# The smallest supercell for one phonon wavevector

A finite-displacement calculation gives the phonons at a wavevector without interpolation if the wave repeats in the supercell. The question is how many primitive cells such a supercell requires for one wavevector. The test case is $\mathbf q=(1/3,0,0)$, taken here as the commensurate charge-density-wave vector of NbSe$_2$, together with its symmetry partners in a hexagonal layer.

## Conventions and general statement

The primitive vectors are $\mathbf a_i$, and $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Components of $\mathbf q$ refer to $\mathbf b_j$. The supercell vectors are $\mathbf A_i=\sum_j S_{ij}\mathbf a_j$ with integer $S$ and $\det S>0$, so the supercell holds $\det S$ primitive cells. A wave fits if $S\mathbf q$ is an integer vector. Hermite normal form means that $S$ is upper triangular with $0\le S_{ij}<S_{jj}$ for $i<j$.

**Statement.** Let $\mathbf q=(m_1/n_1,m_2/n_2,m_3/n_3)$, each fraction in lowest terms. The smallest possible $\det S$ is $L=\mathrm{lcm}(n_1,n_2,n_3)$, and a matrix in Hermite normal form reaches it.

*No smaller cell fits.* If $S\mathbf q=\mathbf k$ is an integer vector, then $(\det S)\,\mathbf q=\mathrm{adj}(S)\,\mathbf k$ is one too. Each $n_i$ therefore divides $\det S$, and so does $L$.

*A cell of size $L$ exists.* Collect all integer vectors $\mathbf n$ with $\mathbf n\cdot\mathbf q$ an integer. They form a lattice, whose index in the primitive lattice is the number of values that $\mathbf n\cdot\mathbf q$ takes modulo 1. These values are multiples of $1/L$, generated by $p_i/L$ with $p_i=Lm_i/n_i$. For any prime $p$ dividing $L$, some $n_i$ contains the full power of $p$ found in $L$. Then $p$ divides neither $L/n_i$ nor $m_i$, hence not $p_i$. So the $p_i$ and $L$ share no prime factor, all $L$ values occur, and the index is $L$. A basis of this lattice gives the rows of $S$. Integer row operations bring it to Hermite normal form without changing $|\det S|$.

## The smallest model

Take a hexagonal layer with $|\mathbf a_1|=|\mathbf a_2|=a$ and $\mathbf a_1\cdot\mathbf a_2=-a^2/2$, repeated along $\mathbf a_3$ without coupling between layers. Each cell has one site of mass $M$ and one displacement $u$. Springs of constant $\kappa>0$ join the six neighbours at $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_1+\mathbf a_2)$:

$$M\ddot u_{\mathbf n}=-\kappa\sum_{\text{six neighbours}}(u_{\mathbf n}-u_{\mathbf n'}).$$

A plane wave $u_{\mathbf n}\propto e^{2\pi i\,\mathbf q\cdot\mathbf n}$ gives

$$\omega^2=\frac{2\kappa}{M}\left[3-\cos2\pi q_1-\cos2\pi q_2-\cos2\pi(q_1+q_2)\right].$$

Rotation by one sixth of a turn takes $\mathbf b_1$ to $\mathbf b_2$ and $\mathbf b_2$ to $\mathbf b_2-\mathbf b_1$. The partners of $(1/3,0,0)$ are thus $(0,1/3,0)$ and $(-1/3,1/3,0)$, up to sign. For each, two cosines are $-1/2$ and one is 1, so $\omega^2=\frac{6\kappa}{M}$.

## Solving it in three cells

For $(1/3,0,0)$ the choice $S=\mathrm{diag}(3,1,1)$ works. The partner $\mathbf q=(-1/3,1/3,0)$ is more instructive. A diagonal $S$ needs $S_{11}$ and $S_{22}$ both divisible by 3, hence at least 9 cells. The skewed choice needs 3:

$$S=\begin{pmatrix}1&1&0\\0&3&0\\0&0&1\end{pmatrix},\qquad S\mathbf q=\begin{pmatrix}0\\1\\0\end{pmatrix}.$$

Sites that differ by a supercell vector move together, so a site is labelled by $c=n_2-n_1$ modulo 3. The neighbours at $\pm(\mathbf a_1+\mathbf a_2)$ are copies of the site itself, and their springs do not stretch. Of the other four, two carry each of the remaining labels. The force-constant matrix is

$$\Phi=\kappa\begin{pmatrix}4&-2&-2\\-2&4&-2\\-2&-2&4\end{pmatrix}.$$

Its eigenvalues are $0$, $6\kappa$ and $6\kappa$. The zero is the uniform shift. The pair belongs to $\pm\mathbf q$, with $u_c\propto e^{\pm2\pi i c/3}$, and reproduces $\omega^2=\frac{6\kappa}{M}$.

For numbers, let $M$ be the mass of one NbSe$_2$ unit, 250.85 amu, and let the spring constant have the assumed value 10 N/m. Then $\omega/2\pi=$ 1.91 THz, from the 3-cell matrix and from the 9-cell matrix alike. This frequency belongs to the model. Since $\kappa>0$ gives $\omega^2\ge0$, the model tests the cell size and contains no charge-density-wave instability.

The three frequencies of the 3-cell matrix lie on the plane-wave dispersion, at $\xi=0$, $1/3$ and $2/3$ along $\mathbf q=(-\xi,\xi,0)$, where the last point is equivalent to $\xi=-1/3$. Both the curve and the points are drawn for $M=$ 250.85 amu and $\kappa=$ 10 N/m.

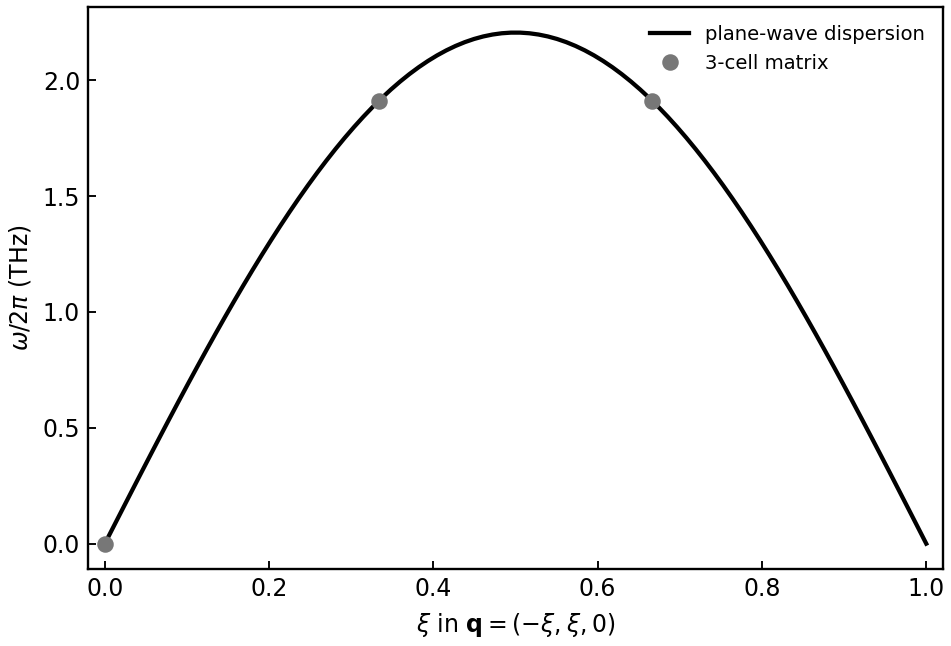

## Comparison with the general statement

| $\mathbf q$ | $L$ | Smallest diagonal cell |
|---|---|---|
| $(1/3,0,0)$ | 3 | 3 |
| $(-1/3,1/3,0)$ | 3 | 9 |
| $(1/4,1/6,0)$ | 12 | 24 |

The last row is reached by the supercell vectors $2\mathbf a_1+3\mathbf a_2$, $6\mathbf a_2$ and $\mathbf a_3$.

The agreement of frequencies extends to any harmonic crystal with finite-range force constants. Supercell forces give sums of force constants over periodic copies. When $S\mathbf q$ is an integer vector, all copies carry the same phase $e^{2\pi i\,\mathbf q\cdot\mathbf n}$, so the dynamical matrix at $\mathbf q$ is unchanged by the summation.

On an $N\times N\times N$ grid containing $\mathbf q=0$, every reduced denominator divides $N$. Hence $L$ divides $N$, and each wavevector can be treated in its own supercell of at most $N$ primitive cells. One supercell in which every wave of the grid repeats must fit $(1/N,0,0)$, $(0,1/N,0)$ and $(0,0,1/N)$ together. Every entry of $S$ is then divisible by $N$, which requires at least $N^3$ cells.

The same distinction applies to the wave pattern. One arm of the NbSe$_2$ vector fits in 3 cells. A distortion that superposes all three arms needs the first two columns of $S$ divisible by 3, hence at least 9 cells, and $\mathrm{diag}(3,3,1)$ attains this.